# Contrast limit of cumulative helicity-dependent optical switching

**Premises and conventions.** The system is a model film of identical magnetic grains. Each grain is magnetised either up or down along the film normal. Identical laser pulses arrive at normal incidence and expose all grains equally. No magnetic field is applied. Each grain has settled into one of its two states before the next pulse arrives, and it keeps that state between pulses. The outcome of a pulse depends on the grain's present state and on the polarisation, and not on earlier pulses or on neighbouring grains.

One of the two states is called *wanted*. The switching probabilities are conditional:

- $p$ is the probability that a pulse takes a grain from the unwanted to the wanted state.
- $q$ is the probability that a pulse takes a grain from the wanted to the unwanted state.

Both are the same for every pulse, with $0<p+q<2$. The expected wanted fraction after $N$ pulses is $f_N$, the expected error is $e_N=1-f_N$, and $\lambda=1-p-q$, so that $-1<\lambda<1$.

## Problem 1: One pulse

Express $f_{N+1}$ through $f_N$. Find the fraction $f_\infty$ that a pulse leaves unchanged, and the corresponding error $e_\infty$.

**Solution.** After the pulse, the wanted grains come from two groups. Of the fraction $f_N$ that was already wanted, a share $1-q$ stays. Of the fraction $1-f_N$ that was unwanted, a share $p$ is switched. Therefore

$$f_{N+1}=(1-q)f_N+p(1-f_N)=p+\lambda f_N .$$

Setting $f_{N+1}=f_N=f_\infty$ gives $(1-\lambda)f_\infty=p$. Since $1-\lambda=p+q$,

$$f_\infty=\frac{p}{p+q},\qquad e_\infty=1-f_\infty=\frac{q}{p+q}.$$

At this fraction the two flows are equal: $p(1-f_\infty)=qf_\infty=pq/(p+q)$. If $p$ and $q$ are both positive, grains continue to switch in both directions while the expected fraction stands still.

## Problem 2: Many pulses

Derive $f_N$ for a starting fraction $f_0$, and find its limit for $N\to\infty$. Evaluate the limiting error and $f_{10}$ for a model film with assumed probabilities $p=$ 0.2 and $q=$ 0.02, starting from $f_0=0$.

**Solution.** Repeated insertion of the one-pulse rule gives

$$f_N=\lambda^N f_0+p\sum_{k=0}^{N-1}\lambda^k .$$

The geometric sum equals $(1-\lambda^N)/(1-\lambda)=(1-\lambda^N)/(p+q)$. Hence

$$f_N=\frac{p}{p+q}+\left(f_0-\frac{p}{p+q}\right)(1-p-q)^N .$$

Because $|\lambda|<1$, the second term vanishes for $N\to\infty$. The wanted fraction tends to $f_\infty$ from every starting fraction, and the error tends to $q/(p+q)$.

For the assumed probabilities, the limiting wanted fraction is 0.909 and the limiting error is 0.0909. Ten pulses from $f_0=0$ give $f_{10}=$ 0.833. Further pulses reduce the remaining distance to the limit, but they leave the limit itself unchanged.

The pulse number $N$ is varied in the plot of the expected wanted fraction, with $p=$ 0.2 and $q=$ 0.02 held fixed; the curves join the values at whole $N$. The fraction rises from $f_0=0$ and falls from $f_0=1$, and both curves approach the same limit of 0.909.

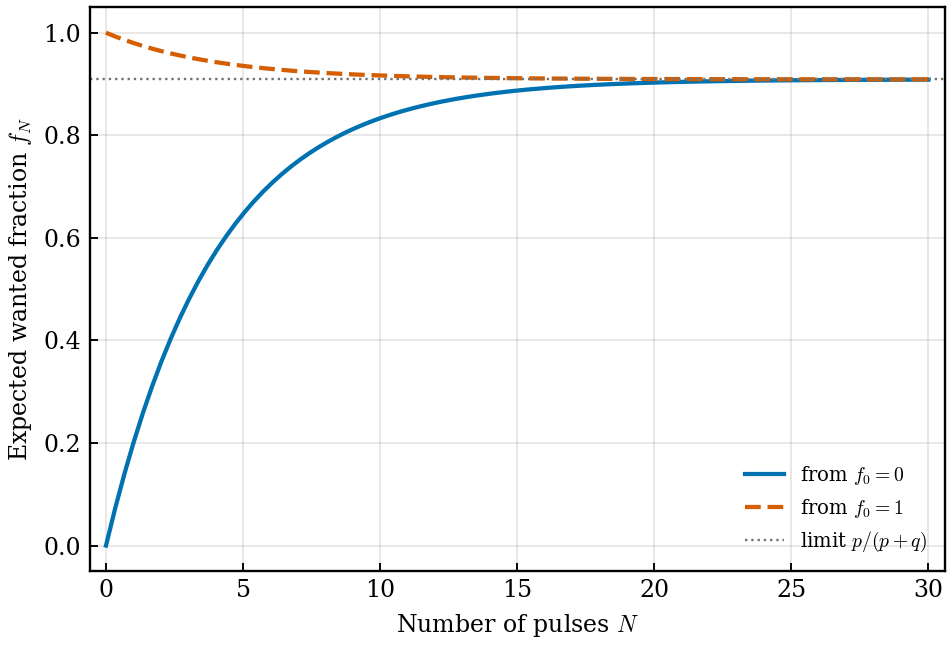

## Problem 3: When the limiting error is a lower bound

(a) Find a condition under which no number of pulses brings the error below $e_\infty$.

(b) Examine $p+q>1$, using assumed probabilities $p=$ 0.9 and $q=$ 0.3 with $f_0=0$.

(c) Show that, for all allowed $p$ and $q$, no fixed number of pulses guarantees an error below $e_\infty$ if the starting state is unknown.

**Solution.** (a) Subtracting the closed form from 1 gives

$$e_N-e_\infty=(f_\infty-f_0)\lambda^N .$$

If $p+q\le 1$ and $f_0\le f_\infty$, both factors on the right are non-negative for $N\ge1$, and the difference is non-negative at $N=0$ as well. Then $e_N\ge e_\infty$ for every $N$. In particular, this holds for a film that starts entirely in the unwanted state.

If instead $f_0>f_\infty$ and $0<\lambda<1$, the error starts below $e_\infty$ and rises towards it. Repeated pulses then degrade a state that was better than the limit.

(b) For $p+q>1$, $\lambda$ is negative and the difference alternates in sign. With the assumed probabilities, the limiting error is 0.250. From $f_0=0$, the first pulse gives an error of 0.100, which is below the limit. The second pulse gives 0.280, which is above it. Stopping after one pulse therefore beats the limit for this particular starting state.

(c) Let $e_N^{(1)}$ be the error from $f_0=1$ and $e_N^{(0)}$ the error from $f_0=0$:

$$e_N^{(1)}=e_\infty-e_\infty\lambda^N,\qquad e_N^{(0)}=e_\infty+f_\infty\lambda^N .$$

Weight the first by $f_\infty$ and the second by $e_\infty$. The terms in $\lambda^N$ cancel, and since $f_\infty+e_\infty=1$,

$$f_\infty e_N^{(1)}+e_\infty e_N^{(0)}=e_\infty .$$

A weighted mean cannot exceed the larger of its two members, so

$$\max\left(e_N^{(0)},e_N^{(1)}\right)\ge\frac{q}{p+q}.$$

This bound needs no condition on the sign of $\lambda$. In the example of part (b), one pulse on a grain that starts in the wanted state leaves an error of 0.3, which is above the limit.

## Problem 4: Contrast between the two helicities

Let helicity A be the one for which *up* is the wanted state. The film and the illumination are statistically symmetric under reflection in a plane that contains the film normal.

(a) Find the switching probabilities for the opposite helicity B.

(b) Two regions start with the same up fraction $f_0$. One receives $N$ pulses of helicity A, the other $N$ pulses of helicity B. Find the difference $D_N$ of their expected up fractions.

(c) Find the ratio $p/q$ needed for a limiting error of at most $\varepsilon=$ 0.001.

**Solution.** (a) Magnetisation is an axial vector. Reflection in a plane containing the normal reverses its component along the normal, so it exchanges up and down. The same reflection exchanges the two helicities. By the assumed symmetry, helicity B switches up to down with probability $p$ and down to up with probability $q$.

(b) For helicity A, the up fraction is the closed form of Problem 2. For helicity B, $p$ and $q$ are exchanged in it, which leaves $\lambda$ unchanged:

$$f_N^{A}=\frac{p}{p+q}+\left(f_0-\frac{p}{p+q}\right)\lambda^N,\qquad
f_N^{B}=\frac{q}{p+q}+\left(f_0-\frac{q}{p+q}\right)\lambda^N .$$

The starting fraction cancels in the difference:

$$D_N=f_N^{A}-f_N^{B}=\frac{p-q}{p+q}\left(1-\lambda^N\right),\qquad
D_\infty=\frac{p-q}{p+q}=1-2e_\infty .$$

For $p>q$ and $p+q\le1$, the factor $1-\lambda^N$ does not exceed 1, so $D_N\le D_\infty$. The contrast limit and the error limit are thus the same statement in two forms.

(c) The condition $q/(p+q)\le\varepsilon$ is equivalent to $q(1-\varepsilon)\le\varepsilon p$. For $q>0$ this becomes

$$\frac{p}{q}\ge\frac{1-\varepsilon}{\varepsilon}.$$

The required ratio is 999. The number of pulses does not enter. Multiplying $p$ and $q$ by a common factor other than 1 changes $\lambda$, and with it the approach to the limit, but it does not change the limiting error.

## Problem 5: Scatter in a finite region

A region contains $G$ grains, all starting in the same state. Define its normalised magnetisation $m$ as the number of wanted grains minus the number of unwanted grains, divided by $G$. Find the mean and the standard deviation of $m$ after $N$ pulses.

**Solution.** The grains are independent, and each is in the wanted state with probability $f_N$. The number $n$ of wanted grains is therefore binomially distributed, with mean $Gf_N$ and variance $Gf_N(1-f_N)$. From $m=2n/G-1$,

$$\langle m\rangle=2f_N-1,\qquad
\sigma_m=\frac{2}{G}\sqrt{Gf_N(1-f_N)}=2\sqrt{\frac{f_N(1-f_N)}{G}} .$$

The limits derived above apply to expected values. One finite region can lie above or below them by chance.

## Problem 6: The linear-polarisation control

The film of Problem 4 is exposed to linearly polarised pulses with $p=q=$ 0.1.

(a) Justify the equality $p=q$ by symmetry.

(b) Find the wanted fraction after $N$ pulses from each of the two saturated states, and confirm it by counting flips.

(c) Find the smallest number of pulses after which the expected magnetisation of an initially saturated film satisfies $|\langle m\rangle|\le$ 0.01.

(d) State the limiting error and contrast, and the scatter of $m$ for an assumed region of 400 grains.

**Solution.** (a) Choose the reflection plane that contains both the film normal and the polarisation direction, and let the film and illumination be symmetric under this reflection. The electric field of the pulse is then unchanged, while up and down are exchanged. The probabilities for up to down and for down to up must therefore be equal.

(b) With $p=q$, $f_\infty=1/2$ and $\lambda=1-2p=$ 0.8. The closed form becomes

$$f_N=\frac12+\left(f_0-\frac12\right)(1-2p)^N .$$

| Pulses $N$ | $f_N$ from $f_0=0$ | $f_N$ from $f_0=1$ | Difference $\lambda^N$ |
|---|---|---|---|
| 0 | 0 | 1 | 1 |
| 1 | 0.100 | 0.900 | 0.800 |
| 2 | 0.180 | 0.820 | 0.640 |
| 5 | 0.336 | 0.664 | 0.328 |
| 10 | 0.446 | 0.554 | 0.107 |

For the count, note that each pulse now flips a grain with probability $p$ whatever its state. A grain that starts unwanted ends wanted if it has flipped an odd number of times. The binomial theorem gives

$$\sum_{j\ \mathrm{odd}}\binom{N}{j}p^j(1-p)^{N-j}
=\frac{[(1-p)+p]^N-[(1-p)-p]^N}{2}
=\frac{1-(1-2p)^N}{2},$$

which is the closed form for $f_0=0$.

(c) From a saturated state, $|\langle m\rangle|=|2f_N-1|=(1-2p)^N$. Denote the threshold by $\delta$. Taking logarithms, and reversing the inequality on division by the negative number $\ln(1-2p)$, gives

$$N\ge\frac{\ln\delta}{\ln(1-2p)} .$$

The smallest whole number that satisfies this is 21 pulses.

(d) The limiting error is

$$e_\infty=\frac{q}{p+q}=\frac12 ,$$

and the contrast formula gives $D_\infty=(p-q)/(p+q)=0$. From the unwanted saturated state, the error falls from 1 towards 1/2. From the wanted saturated state, it rises from 0 towards 1/2. The pulses erase the starting state and write no preferred one.

Switching nevertheless continues: each pulse flips an expected fraction 0.1 of the grains. In the limit, $\langle m\rangle=0$ and $\sigma_m=1/\sqrt G$, which is 0.05 for the assumed region. This scatter exceeds the threshold used in part (c). A net magnetisation of this size in a single region is therefore compatible with $p=q$ and does not by itself show a preferred switching direction.